# Appendix A. Recovery time of a flushed airlock when mixing is incomplete

## A.1 The well-mixed result and where mixing enters it

An airlock of volume $V$ is flushed by a constant volume flow $Q$ of incompressible air. The air enters with a particle number concentration $C_{\mathrm{in}}$ and leaves through one exhaust, and a constant source inside the airlock releases $S$ particles per unit time. The particles are taken to follow the air and neither to deposit nor to coagulate, so that the exhaust is their sole sink. The air change rate is $k=Q/V$. We use the abbreviations

$$\tau=kt,\qquad G=\frac{S}{Q},\qquad C_s=C_{\mathrm{in}}+G,$$

where $\tau$ counts the air changes since the start of the recovery and $G$ is the concentration that the source adds to the flushing air.

Let $\bar C$ be the volume average of the concentration and $C_e$ its flow-weighted average over the exhaust. The airlock holds $V\bar C$ particles, gains $QC_{\mathrm{in}}+S$ per unit time and loses $QC_e$. Dividing this balance by $Q$ gives

$$\frac{d\bar C}{d\tau}=C_s-C_e . \tag{A1}$$

Equation (A1) holds for any distribution of the particles in the room, but it is one equation for two unknown functions.

The assumption examined here is perfect mixing: the concentration is uniform at each instant. It enters the derivation twice. First, it closes (A1) by setting $C_e=\bar C$. Second, it identifies the concentration at the place where the target has to be met with $\bar C$. With both identifications a single concentration $C$ remains, and from an initial value $C_0$ it relaxes as

$$C(\tau)=C_s+(C_0-C_s)\,e^{-\tau}. \tag{A2}$$

For a target $C_t$ with $C_s<C_t<C_0$, define the initial excess $D=C_0-C_s$ and the margin $E=C_t-C_s$. Setting $C=C_t$ in (A2) gives the well-mixed recovery time

$$t_{\mathrm m}=\frac{L}{k},\qquad L=\ln\frac{D}{E}=\ln\frac{C_0-C_s}{C_t-C_s}. \tag{A3}$$

For a hundredfold fall, $C_0=100\,C_t$, this can be written

$$t_{\mathrm m}=\frac1k\left[\ln 100+\ln\frac{1-C_s/C_0}{1-C_s/C_t}\right]. \tag{A4}$$

The second logarithm is positive for $0<C_s<C_t$. It equals $C_s/C_t-C_s/C_0$ to first order in $C_s$ and diverges as $C_s$ approaches $C_t$. The short form $t_{\mathrm m}\approx$ 4.6$/k$ therefore requires a background that is small compared with the target; a background that is small compared with the initial level does not suffice.

## A.2 A room with a finite mixing flow

To drop perfect mixing while keeping all the other premises, divide the airlock into two zones, each uniform within itself. Zone 1, the swept zone, has volume $(1-f)V$, receives the supply air and feeds the exhaust. Zone 2, the sheltered zone, has volume $fV$, with $0<f<1$, and has no supply or exhaust of its own. The zones exchange air at a constant volume flow $q$ in each direction. A fraction $\sigma$ of the source lies in the sheltered zone and the rest in the swept zone. Both zones start at $C_0$.

The departure from perfect mixing is measured by the ratio of the flushing flow to the mixing flow,

$$\varepsilon=\frac{Q}{q}.$$

The exchange carries a net number $q(C_2-C_1)$ of particles per unit time from zone 2 to zone 1. The two particle balances, divided by $Q$, are

$$(1-f)\frac{dC_1}{d\tau}=C_{\mathrm{in}}-C_1+(1-\sigma)G+\frac{C_2-C_1}{\varepsilon},$$

$$f\frac{dC_2}{d\tau}=\sigma G-\frac{C_2-C_1}{\varepsilon}. \tag{A5}$$

Their sum is (A1), with $\bar C=(1-f)C_1+fC_2$ and $C_e=C_1$. The second balance gives the difference that the well-mixed closure sets to zero:

$$\bar C-C_e=f\,(C_2-C_1)=\varepsilon f\left(\sigma G-f\frac{dC_2}{d\tau}\right). \tag{A6}$$

This difference has two parts. One is proportional to the source in the sheltered zone and persists in the steady state. The other is proportional to the rate at which that zone is being emptied and is positive while its concentration falls. While the sheltered concentration falls, the exhaust is therefore cleaner than the room average, so that the flush removes fewer particles per unit time than a well-mixed room with the same average would lose.

To follow the second use of the assumption, the choice of place, define a reading

$$C^{(\theta)}=(1-\theta)\,C_1+\theta\,C_2,\qquad 0\le\theta\le1 .$$

The value $\theta=0$ gives the swept zone and the exhaust, $\theta=f$ the room average, and $\theta=1$ the sheltered zone. The recovery time $t(\theta)$ is the time at which this reading falls to $C_t$. The symbols $C_s$, $D$, $E$ and $L$ keep their well-mixed definitions throughout, and a positive correction means a longer recovery.

## A.3 Solution of the two-zone balances

### Steady state

With the time derivatives set to zero, the sum of the balances gives $C_1=C_s$, and the second balance gives $C_2-C_1=\varepsilon\sigma G$. The steady reading is therefore

$$C^{(\theta)}_s=C_s+\theta\,\varepsilon\sigma G . \tag{A7}$$

The steady exhaust concentration is independent of the mixing flow. The sheltered zone lies above it by $\varepsilon\sigma G=\sigma S/q$, an amount that does not depend on $Q$ at fixed $q$.

### Decay rates

Let $u_1$ and $u_2$ be the deviations of the two concentrations from their steady values. They start at $u_1=D$ and $u_2=D-\varepsilon\sigma G$, and the column vector $u$ formed from them obeys

$$W\frac{du}{d\tau}=-Ku,\qquad W=\begin{pmatrix}1-f&0\\0&f\end{pmatrix},\qquad K=\begin{pmatrix}1+1/\varepsilon&-1/\varepsilon\\-1/\varepsilon&1/\varepsilon\end{pmatrix}. \tag{A8}$$

A mode proportional to $e^{-\mu\tau}$ exists when $\det(K-\mu W)=0$. Multiplied by $\varepsilon$, this condition reads

$$P(\mu)=\varepsilon f(1-f)\,\mu^2-(1+\varepsilon f)\,\mu+1=0 . \tag{A9}$$

Its roots are

$$\mu_-=\frac{2}{1+\varepsilon f+\sqrt{(1+\varepsilon f)^2-4\varepsilon f(1-f)}},\qquad \mu_+=\frac{1}{\varepsilon f(1-f)\,\mu_-}. \tag{A10}$$

The parabola $P$ opens upward and has the values $P(0)=1$, $P(1)=-\varepsilon f^2$ and $P(1/\varepsilon f)=-1/\varepsilon$. The last two are negative, so both $1$ and $1/(\varepsilon f)$ lie between the roots:

$$0<\mu_-<\min\left(1,\frac{1}{\varepsilon f}\right),\qquad \mu_+>\max\left(1,\frac{1}{\varepsilon f}\right). \tag{A11}$$

In dimensional terms, the slow decay rate $k\mu_-$ is smaller than the air change rate $k$ and also smaller than the exchange rate $q/(fV)$ of the sheltered zone.

### Amplitudes

The second row of (A8) shows that the slow mode has $u_1/u_2=r$, where $r=1-\varepsilon f\mu_-$. Because $K$ and $W$ are symmetric and the two rates differ, the two mode vectors are orthogonal with the weights $1-f$ and $f$. Projecting the initial deviation on the slow vector $(r,1)$ with these weights gives its coefficient,

$$a=\frac{(1-f)\,r\,D+f\,(D-\varepsilon\sigma G)}{(1-f)\,r^2+f}. \tag{A12}$$

The reading is then

$$C^{(\theta)}(\tau)=C_s+\theta\varepsilon\sigma G+A\,e^{-\mu_-\tau}+B\,e^{-\mu_+\tau}, \tag{A13}$$

with $A=a\,[\theta+(1-\theta)r]$. The initial condition fixes the remaining amplitude as $B=D-\theta\varepsilon\sigma G-A$.

The derivative of a sum of two decaying exponentials has at most one zero. A reading that starts above $C_t$ and tends to a limit below $C_t$ therefore crosses the target once, and $t(\theta)$ is uniquely defined for $\theta\varepsilon\sigma G<E$. By (A11) the fast term in (A13) is no larger in magnitude than $|B|\,e^{-\tau/(\varepsilon f)}$. At fixed $\tau>0$ it vanishes faster than any power of $\varepsilon$, so it contributes nothing to an expansion of the recovery time in powers of $\varepsilon$. Omitting it and solving for the time gives

$$t(\theta)=\frac{1}{k\mu_-}\,\ln\frac{A}{E-\theta\varepsilon\sigma G}. \tag{A14}$$

This has the structure of (A3), with the rate, the initial excess and the margin each modified by the finite mixing flow.

## A.4 The first correction

The three modified quantities are expanded in turn, at fixed $f$, $\sigma$, $G$, $D$ and $E$.

For the rate, insert $\mu_-=1+\varepsilon\mu_1+O(\varepsilon^2)$ in (A9). The terms of first order give $f(1-f)-f-\mu_1=0$, so $\mu_1=-f^2$ and

$$\frac{1}{\mu_-}=1+\varepsilon f^2+O(\varepsilon^2).$$

For the amplitude, use $r=1-\varepsilon f+O(\varepsilon^2)$. To first order the numerator of (A12) is $D[1-\varepsilon f(1-f)]-\varepsilon f\sigma G$ and the denominator is $1-2\varepsilon f(1-f)$. Hence $a=D[1+\varepsilon f(1-f)]-\varepsilon f\sigma G$ to this order. Multiplication by $\theta+(1-\theta)r=1-\varepsilon f(1-\theta)+O(\varepsilon^2)$ gives

$$A=D\,[1+\varepsilon f(\theta-f)]-\varepsilon f\sigma G+O(\varepsilon^2). \tag{A15}$$

For the margin,

$$\ln(E-\theta\varepsilon\sigma G)=\ln E-\varepsilon\,\frac{\theta\sigma G}{E}+O(\varepsilon^2).$$

Insert the three expansions in (A14) and note that $\varepsilon/k=V/q$. The result is $t(\theta)=t_{\mathrm m}+\Delta t+O(\varepsilon^2/k)$, with the first correction

$$\boxed{\;\Delta t=\frac{V}{q}\left[f^2L+f(\theta-f)+\sigma G\left(\frac{\theta}{E}-\frac{f}{D}\right)\right]\;} \tag{A16}$$

Besides the premises of the two-zone model, the expansion uses $\varepsilon f\ll1$, $\theta\varepsilon\sigma G\ll E$ and $\varepsilon f\sigma G\ll D$, and the omission of the fast mode uses $|B|\,e^{-\mu_+k\,t(\theta)}\ll E-\theta\varepsilon\sigma G$, that is, a fast term that is small compared with the margin at the recovery time.

The three terms in the bracket have separate origins.

- The **rate term**, $f^2L$, comes from the slower decay. It is the same at every place and lengthens the recovery by the fraction $\varepsilon f^2$.
- The **lag term**, $f(\theta-f)$, comes from the shape of the slow mode. It is negative in the swept zone, zero for the room average and positive in the sheltered zone. It separates the two zones by their exchange time $fV/q$, whatever the depth of the fall.
- The **background term**, proportional to $\sigma G$, comes from the raised steady level. Its part $\theta/E$ expresses the reduced margin, and its part $-f/D$ the reduced excess that has to be removed.

Since $E<D$, no term is negative for $\theta\ge f$, and the rate term is positive. To first order the well-mixed formula thus underestimates the recovery time of the room average and of the sheltered zone. At the exhaust the correction is positive when $L>1+\sigma G/(fD)$ and negative when this inequality is reversed.

The result for the room average also follows directly from the closure error (A6). After the fast mode has decayed, $dC_2/d\tau$ differs from $d\bar C/d\tau$ by a term of order $\varepsilon$, so it may be replaced by the latter on the right of (A6). Substituting for $C_e$ in (A1) then gives

$$(1+\varepsilon f^2)\,\frac{d\bar C}{d\tau}=C_s+\varepsilon f\sigma G-\bar C+O(\varepsilon^2). \tag{A17}$$

This is the well-mixed equation with $k$ replaced by $k/(1+\varepsilon f^2)$ and $C_s$ by $C_s+\varepsilon f\sigma G$. Making these two replacements in (A3) and expanding reproduces (A16) at $\theta=f$.

## A.5 Size of the correction in the airlock

The airlock is flushed at 120 air changes per hour, so that $1/k$ = 30.0 s. The required fall is a hundredfold one, from $C_0$ = 400000 m⁻³ to $C_t$ = 4000 m⁻³. We assume a volume of 15 m³, a supply concentration of 200 m⁻³ and a source of 500 particles per second. For the mixing we assume a sheltered volume fraction $f$ = 0.3, a source fraction $\sigma$ = 0.5 and an exchange flow $q$ = 1 m³/s. All the times below belong to the model airlock defined by these assumed parameters.

The flushing flow is $Q$ = 0.500 m³/s, the source adds $G$ = 1000 m⁻³, and the well-mixed background is $C_s$ = 1200 m⁻³. Equation (A3) gives $L$ = 4.96 and $t_{\mathrm m}$ = 148.8 s. With no background the same fall would take 138.2 s, so the finite background accounts for 10.6 s.

The mixing parameter is $\varepsilon$ = 0.50, and the time that multiplies the bracket in (A16) is $V/q$ = 15.0 s. The expansion parameters are $\varepsilon f$ = 0.15 and $\varepsilon\sigma G/E$ = 0.089. The two decay rates, in units of $k$, are $\mu_-$ = 0.952 and $\mu_+$ = 10. The steady level in the sheltered zone is 1450 m⁻³.

Table A1 lists the terms of (A16) and compares their sum with the unexpanded shift $t(\theta)-t_{\mathrm m}$ from (A14).

**Table A1.** Corrections to the well-mixed recovery time, in seconds.

| Reading | Rate term | Lag term | Background term | Sum $\Delta t$ | Unexpanded shift |
|---|---|---|---|---|---|
| Exhaust, $\theta=0$ | 6.69 | -1.35 | -0.006 | 5.34 | 5.73 |
| Average, $\theta=f$ | 6.69 | 0 | 0.80 | 7.49 | 8.12 |
| Sheltered, $\theta=1$ | 6.69 | 3.15 | 2.67 | 12.52 | 13.53 |

The first correction lengthens the recovery by 3.6 % at the exhaust, by 5.0 % for the room average and by 8.4 % in the sheltered zone. In each row it falls short of the unexpanded shift by less than a tenth of that shift. In the sheltered zone the correction for incomplete mixing exceeds the 10.6 s due to the finite background in (A4), whereas at the exhaust it is smaller than that amount.

The error can also be expressed as a concentration. If the flush is ended at the well-mixed time $t_{\mathrm m}$, (A13) puts the sheltered zone at 5370 m⁻³, which is 34 % above the target. That zone reaches the target at 162.3 s.

Table A2 shows the dependence on the assumed exchange flow, with all other inputs fixed. The remainder in its last column is the unexpanded shift minus $\Delta t$.

**Table A2.** Correction in the sheltered zone for five exchange flows.

| $q$ (m³/s) | $\varepsilon$ | $\Delta t$ (s) | Unexpanded shift (s) | Remainder divided by $\varepsilon^2$ (s) |
|---|---|---|---|---|
| 4.00 | 0.125 | 3.13 | 3.19 | 3.91 |
| 2.00 | 0.250 | 6.26 | 6.51 | 3.96 |
| 1.00 | 0.500 | 12.5 | 13.5 | 4.05 |
| 0.50 | 1.000 | 25.0 | 29.3 | 4.23 |
| 0.25 | 2.000 | 50.1 | 68.3 | 4.56 |

The last column changes by less than a quarter while $\varepsilon$ changes by a factor of 16, so the remainder is close to quadratic in $\varepsilon$ over this range. At the smallest exchange flow the first correction supplies 73 % of the shift. Over all entries of the two tables, the fast term omitted from (A14), evaluated at the recovery time, is at most a fraction 2.5 × 10⁻⁸ of the margin $E-\theta\varepsilon\sigma G$.

## A.6 Consequences

### A target close to the background

As $C_t$ approaches $C_s$, the well-mixed time grows as $\ln(1/E)$, while the background term of (A16) grows as $1/E$ for $\theta\sigma G>0$. At any fixed $\varepsilon$ the correction therefore overtakes the leading term when the margin is made small enough, and the expansion is not uniform in the target.

The full solution shows what replaces it. For $\sigma G>0$, the second of the balances (A5) gives the sheltered concentration a positive initial slope, $\sigma G/f$. Having at most one stationary point, this concentration either rises steadily to its limit or passes through one maximum and then approaches its limit from above. If that limit is at or above $C_t$, the sheltered zone does not reach the target at any finite time. By (A7), recovery of that zone requires

$$q>q_c=\frac{\sigma S}{C_t-C_s}. \tag{A18}$$

In the model airlock $q_c$ = 0.0893 m³/s, which corresponds to $\varepsilon$ = 5.6. For $q\le q_c$, (A3) still returns 148.8 s, although the sheltered zone stays above the target.

The approach to the limit (A18) is seen when the unexpanded shift $t(\theta)-t_{\mathrm m}$ from (A14) and the first correction (A16) are plotted against the exchange flow down to just above $q_c$, with $f$ = 0.3, $\sigma$ = 0.5 and the other inputs of the model airlock fixed. At large $q$ the two agree and fall as $1/q$, both at the exhaust and in the sheltered zone. Toward $q_c$ the shift at the exhaust stays below $t_{\mathrm m}$, whereas that of the sheltered zone exceeds $t_{\mathrm m}$ and turns steeply upward, a divergence that the first correction misses.

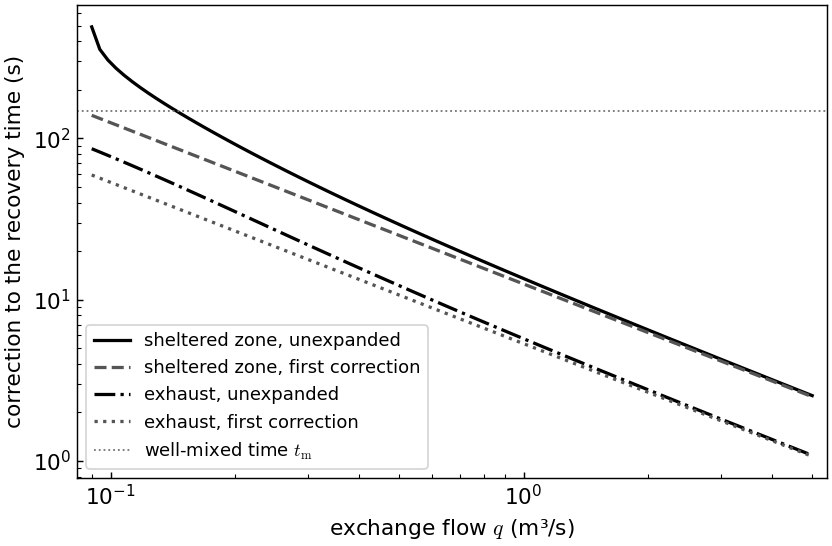

### A faster flush

The well-mixed time carries the factor $V/Q$, whereas the first correction carries $V/q$. Raising the flushing flow at fixed exchange flow changes $\Delta t$ through the bracket of (A16) and leaves its prefactor unchanged. Doubling the air change rate to 240 per hour, with $q$, $S$ and $C_{\mathrm{in}}$ fixed, lowers $t_{\mathrm m}$ from 148.8 s to 71.9 s. The first correction in the sheltered zone goes from 12.5 s to 10.8 s, so its share of the well-mixed time rises from 8.4 % to 15 %. By (A11), no flushing flow brings the slow decay time $1/(k\mu_-)$ below $fV/q$, which is 4.5 s for the assumed exchange flow.

### What the exhaust reading determines

To first order, the slow decay at the exhaust depends on the mixing parameters through two combinations: $\varepsilon f^2$, which sets the rate and enters the amplitude (A15), and $\varepsilon f\sigma G$, which enters the amplitude. The delay of the sheltered zone behind the exhaust is, from (A16),

$$\Delta t\big|_{\theta=1}-\Delta t\big|_{\theta=0}=\frac{1}{k}\left(\varepsilon f+\frac{\varepsilon\sigma G}{E}\right), \tag{A19}$$

and it depends on two different combinations. Halving $f$ and $\sigma$ while dividing $q$ by four leaves $\varepsilon f^2$ and $\varepsilon f\sigma G$ unchanged but doubles (A19). Applied to the model airlock, this change keeps the first correction at the exhaust at 5.3 s and raises that in the sheltered zone from 12.5 s to 19.7 s. The rate and amplitude of the slow decay at the exhaust thus fix the first correction there, but they leave the correction in the sheltered zone undetermined until one further quantity, such as the volume fraction $f$, is specified.